\section*{Bootstrap condition for a full-swing gate-driver stage}

\textbf{Problem.} An n-channel pull-up thin-film transistor (TFT) connects a clock line to the output of a gate-driver stage. Its gate node $Q$ is precharged through a diode-connected TFT and is then left floating. A capacitor $C_b$ joins $Q$ to the output. Find the condition under which the output rises from zero to the full supply voltage $V_{DD}$, and apply it to a model of a fresh a-Si:H stage with a supply of 25 V.

\subsection*{Premises and conventions}

All voltages are measured from the low level, which is zero. The premises are as follows.

\begin{enumerate}
\item Both TFTs have the same constant threshold $V_T$, with $V_{DD}>V_T>0$. The source is the channel terminal at the lower potential. With the overdrive $G=V_{GS}-V_T$ and the drain-source voltage $V_{DS}\ge 0$, the current is zero for $G\le 0$, and for $G>0$ it is
\begin{equation}
I=K\left(G\,s-\tfrac12 s^2\right),\qquad s=\min(V_{DS},G).
\label{eq:current}
\end{equation}
The transconductance parameter is $K$ for the pull-up TFT and $K_1$ for the diode-connected TFT. The gates draw no direct current.
\item Node $Q$ has the constant capacitance $C_b>0$ to the output and the constant capacitance $C_p>0$ to conductors at fixed potential. It has no capacitance to the clock line or to the input line.
\item The output carries a constant load capacitance $C_L$ to a fixed potential and no direct load current.
\item During precharge the input line is at $V_{DD}$, while the clock line and the output are held at zero. Precharge is carried to its limit. Afterwards the input line may take any level from zero to $V_{DD}$. At $t=0$ the output is released and the clock line steps to $V_{DD}$, where it stays.
\end{enumerate}

The statement that the output reaches $V_{DD}$ means that $V_{\mathrm{out}}(t)\to V_{DD}$ as $t\to\infty$. The coupling ratio is
\begin{equation}
b=\frac{C_b}{C_b+C_p},\qquad 0<b<1.
\label{eq:b}
\end{equation}

\subsection*{(a) Precharge level [3 marks]}

The diode-connected TFT has its gate and drain at $V_{DD}$ and its source at $Q$. Its overdrive is $g=V_{DD}-V_T-V_Q$. Its drain-source voltage is $V_{DD}-V_Q=g+V_T$, which exceeds $g$, so $s=g$ in \eqref{eq:current}. The output is held at a fixed potential, so the current charges the capacitance $C_b+C_p$:
\begin{equation}
(C_b+C_p)\frac{dV_Q}{dt'}=\frac{K_1}{2}g^2
\quad\Longrightarrow\quad
\frac{dg}{dt'}=-\frac{K_1}{2(C_b+C_p)}\,g^2 .
\end{equation}
Here $t'$ is the time since the start of precharge. Starting from $V_Q=0$, and hence from $g_0=V_{DD}-V_T$, separation of variables gives
\begin{equation}
g(t')=\frac{g_0}{1+K_1g_0t'/[2(C_b+C_p)]}\;\longrightarrow\;0 .
\end{equation}
The precharge limit is therefore
\begin{equation}
V_Q(0)=V_{DD}-V_T .
\label{eq:pre}
\end{equation}

The diode-connected TFT must also block once $Q$ rises above this level. Let the input line be at $V_{\mathrm{in}}\le V_{DD}$. If $V_{\mathrm{in}}\le V_Q$, the source is the input line, and the gate-source voltage is zero. If $V_{\mathrm{in}}>V_Q$, the source is $Q$, and the gate-source voltage is $V_{\mathrm{in}}-V_Q\le V_{DD}-(V_{DD}-V_T)=V_T$. The overdrive is not positive in either case, so no current flows and $Q$ is floating.

\subsection*{(b) Voltage of the floating gate [3 marks]}

The charge on $Q$ is conserved for $t\ge 0$. The potentials at the far side of $C_p$ are fixed, so they cancel from the change in charge. When the output has risen from zero to $V_{\mathrm{out}}$,
\begin{equation}
C_b\left[\Delta V_Q-V_{\mathrm{out}}\right]+C_p\,\Delta V_Q=0
\quad\Longrightarrow\quad
\Delta V_Q=b\,V_{\mathrm{out}} .
\end{equation}
Together with \eqref{eq:pre} this gives
\begin{equation}
V_Q=V_{DD}-V_T+b\,V_{\mathrm{out}} .
\label{eq:vq}
\end{equation}

\subsection*{(c) Overdrive of the pull-up TFT [3 marks]}

While $V_{\mathrm{out}}<V_{DD}$, the output is the source of the pull-up TFT and the clock line is its drain. Its overdrive follows from \eqref{eq:vq}:
\begin{equation}
G=V_Q-V_{\mathrm{out}}-V_T=V_{DD}-2V_T-(1-b)V_{\mathrm{out}} .
\label{eq:G}
\end{equation}
One threshold is lost in the precharge and the second is needed to keep the pull-up channel open. Define the remaining gap $u$ and the margin $m$ by
\begin{equation}
u=V_{DD}-V_{\mathrm{out}},\qquad m=b\,V_{DD}-2V_T .
\end{equation}
Substitution of $V_{\mathrm{out}}=V_{DD}-u$ in \eqref{eq:G} gives
\begin{equation}
G=m+(1-b)u .
\label{eq:Gu}
\end{equation}
The margin $m$ is thus the overdrive that would be present with the output at $V_{DD}$. The drain-source voltage is $u$, and
\begin{equation}
u-G=b\,u-m .
\label{eq:sat}
\end{equation}
For $G>0$ the TFT is saturated, with $s=G$, when $bu\ge m$. It is in the linear regime, with $s=u$, when $bu<m$.

\subsection*{(d) Equation of motion [2 marks]}

The channel current supplies the charge on $C_L$ and on the output plate of $C_b$:
\begin{equation}
I=\frac{d}{dt}\left[C_LV_{\mathrm{out}}+C_b(V_{\mathrm{out}}-V_Q)\right]
=\left[C_L+(1-b)C_b\right]\frac{dV_{\mathrm{out}}}{dt}.
\end{equation}
Since $(1-b)C_b=C_bC_p/(C_b+C_p)$, the effective capacitance and the equation for the gap are
\begin{equation}
C=C_L+\frac{C_bC_p}{C_b+C_p},\qquad C\frac{du}{dt}=-I .
\label{eq:motion}
\end{equation}
In saturation $I=KG^2/2$. Differentiation of \eqref{eq:Gu} then gives
\begin{equation}
\frac{dG}{dt}=(1-b)\frac{du}{dt}=-\frac{(1-b)K}{2C}\,G^2 .
\label{eq:Gmotion}
\end{equation}
The initial overdrive is $G_0=V_{DD}-2V_T$, because the output starts at zero.

\subsection*{(e) Final output voltage [5 marks]}

\textbf{Case 1: $G_0\le 0$.} The pull-up TFT carries no current, and the output stays at zero. Since $b<1$, this case has $m<V_{DD}-2V_T\le 0$.

\textbf{Case 2: $G_0>0$ and $m\le 0$.} By \eqref{eq:sat} the TFT is saturated for every $u\ge 0$ at which it conducts. The solution of \eqref{eq:Gmotion} is
\begin{equation}
G(t)=\frac{G_0}{1+(1-b)KG_0t/(2C)}\;\longrightarrow\;0 .
\end{equation}
Setting $G=0$ in \eqref{eq:G} gives the final level
\begin{equation}
V_{\mathrm{out}}(\infty)=\frac{V_{DD}-2V_T}{1-b}=V_{DD}+\frac{m}{1-b} .
\label{eq:fail}
\end{equation}
This equals $V_{DD}$ for $m=0$ and lies below $V_{DD}$ for $m<0$.

\textbf{Case 3: $m>0$.} Here $G_0=m+(1-b)V_{DD}>0$. The initial gap $u=V_{DD}$ satisfies $bu-m=2V_T>0$, so the TFT starts in saturation. It leaves saturation at $u=m/b$, where \eqref{eq:Gu} gives $G=m/b$. Integration of \eqref{eq:Gmotion} from $G_0$ to $m/b$ yields the time
\begin{equation}
t_1=\frac{2C}{(1-b)K}\left(\frac{b}{m}-\frac{1}{G_0}\right).
\end{equation}
The numerator of the combined bracket is $bG_0-m=2(1-b)V_T$, so
\begin{equation}
t_1=\frac{4CV_T}{K\,m\,(V_{DD}-2V_T)} .
\label{eq:t1}
\end{equation}
This time is finite. From then on $s=u$, and \eqref{eq:current}, \eqref{eq:Gu} and \eqref{eq:motion} give
\begin{equation}
\frac{du}{dt}=-\frac{K}{C}\,u\left[m+\left(\tfrac12-b\right)u\right].
\label{eq:lin}
\end{equation}
The square bracket is linear in $u$. It equals $m$ at $u=0$ and $m/(2b)$ at $u=m/b$, so it is positive throughout the interval. With $q=\frac12-b$, the partial fractions
\begin{equation}
\frac{1}{u(m+qu)}=\frac1m\left(\frac1u-\frac{q}{m+qu}\right)
\end{equation}
allow the integration from $m/b$ down to $u$:
\begin{equation}
t-t_1=\frac{C}{Km}\left[\ln\frac{m+qu'}{u'}\right]_{u'=m/b}^{u'=u}
=\frac{C}{Km}\ln\left(\frac{2m}{u}+1-2b\right).
\label{eq:t2}
\end{equation}
The last step uses the value $\frac12$ of $(m+qu')/u'$ at $u'=m/b$. Solving for the gap gives
\begin{equation}
u(t)=\frac{2m}{e^{Km(t-t_1)/C}-1+2b}\;\longrightarrow\;0 ,
\end{equation}
and the output tends to $V_{DD}$.

\subsection*{(f) The bootstrap condition [2 marks]}

The three cases cover all values of $m$. The output tends to $V_{DD}$ for $m\ge 0$ and stays below it for $m<0$. Hence the output reaches $V_{DD}$ if and only if
\begin{equation}
\boxed{\,b\,V_{DD}\ge 2V_T\,},\qquad b=\frac{C_b}{C_b+C_p}.
\label{eq:cond}
\end{equation}
Since $b<1$, the condition requires $V_{DD}>2V_T$. Multiplication of \eqref{eq:cond} by $C_b+C_p$ then gives the smallest sufficient bootstrap capacitor:
\begin{equation}
C_b\ge C_{b,\min}=C_p\,\frac{2V_T}{V_{DD}-2V_T} .
\label{eq:cmin}
\end{equation}

The two terms $V_T$ have separate origins. Let the thresholds be $V_{T1}>0$ for the diode-connected TFT and $V_{T2}>0$ for the pull-up TFT, and let the low level be $V_L<V_{DD}-V_{T1}$, with precharge again starting from the low level and carried to its limit. The gate then starts at $V_{DD}-V_{T1}$ and rises by $b(V_{\mathrm{out}}-V_L)$. The pull-up overdrive falls linearly with $V_{\mathrm{out}}$ at the slope $-(1-b)$. It is positive for every output level below $V_{DD}$ if and only if its value at $V_{\mathrm{out}}=V_{DD}$ is not negative. This requires
\begin{equation}
b\,(V_{DD}-V_L)\ge V_{T1}+V_{T2},
\end{equation}
which becomes \eqref{eq:cond} for $V_L=0$ and equal thresholds.

\subsection*{(g) Numerical illustration [2 marks]}

The supply is $V_{DD}=25$ V. The stage is a model of a fresh a-Si:H gate driver, in which both TFTs have the same initial threshold. Its assumed parameters are $V_T=3$ V, $C_p=2$ pF, $C_b=3$ pF, $C_L=100$ pF and $K=4\ \mu\mathrm{A/V^2}$. The results below belong to this model.

The smallest coupling ratio allowed by \eqref{eq:cond} and the corresponding capacitor from \eqref{eq:cmin} are
\begin{equation}
b_{\min}=\frac{2V_T}{V_{DD}}=0.240,\qquad
C_{b,\min}=0.632\ \mathrm{pF}.
\end{equation}
The chosen capacitor gives
\begin{equation}
b=0.600,\qquad b\,V_{DD}=15\ \mathrm{V}\;>\;2V_T=6\ \mathrm{V}.
\end{equation}
The condition is met with the margin $m=9$ V. By \eqref{eq:vq} the gate is precharged to 22 V and tends to 37 V as the output tends to 25 V. With the same capacitors and supply, equal thresholds up to $bV_{DD}/2=7.50$ V satisfy the condition.

The effective capacitance is $C=101$ pF. Equation \eqref{eq:t1} gives a saturation time of $t_1=1.78\ \mu\mathrm{s}$. For a remaining gap of $u=0.25$ V, equation \eqref{eq:t2} adds 12.0 $\mu$s, so the output comes within this gap of the supply after
\begin{equation}
t=13.8\ \mu\mathrm{s}.
\end{equation}

If the capacitor is replaced by one with the assumed value $C_b=0.5$ pF, the ratio falls to $b=0.200$ and $bV_{DD}=5$ V is less than $2V_T$. Equation \eqref{eq:fail} then gives the final output
\begin{equation}
V_{\mathrm{out}}(\infty)=23.8\ \mathrm{V},
\end{equation}
which is 1.25 V below the supply. The first capacitor gives a full-swing stage and the second does not.

Thresholds of 3 V, 5 V and 7 V, equal in both TFTs, are compared in the plot of the final output voltage against $C_b$, with $V_{DD}=25$ V and $C_p=2$ pF held fixed. Each curve rises linearly until it meets the supply voltage at $C_{b,\min}$ and is flat from there on. A higher threshold lowers the rising part and moves the corner to a larger capacitor.

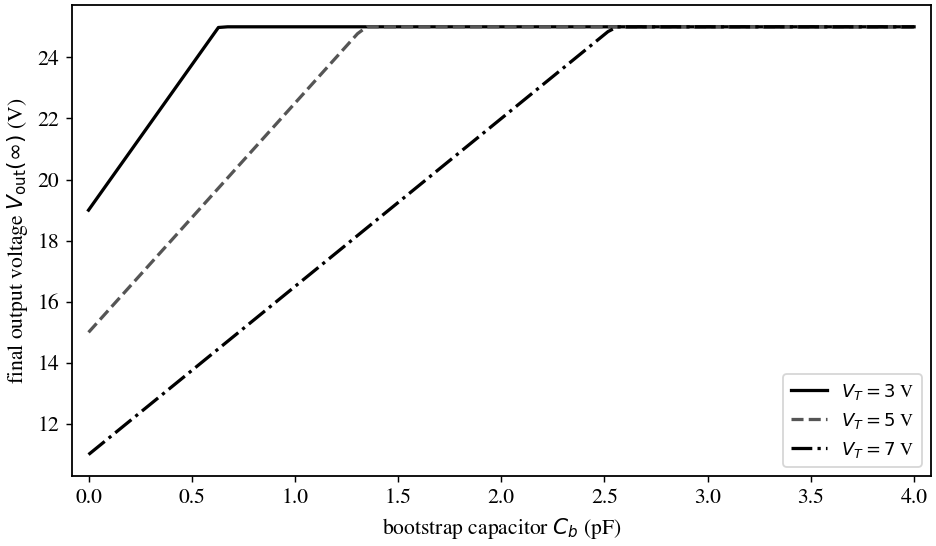

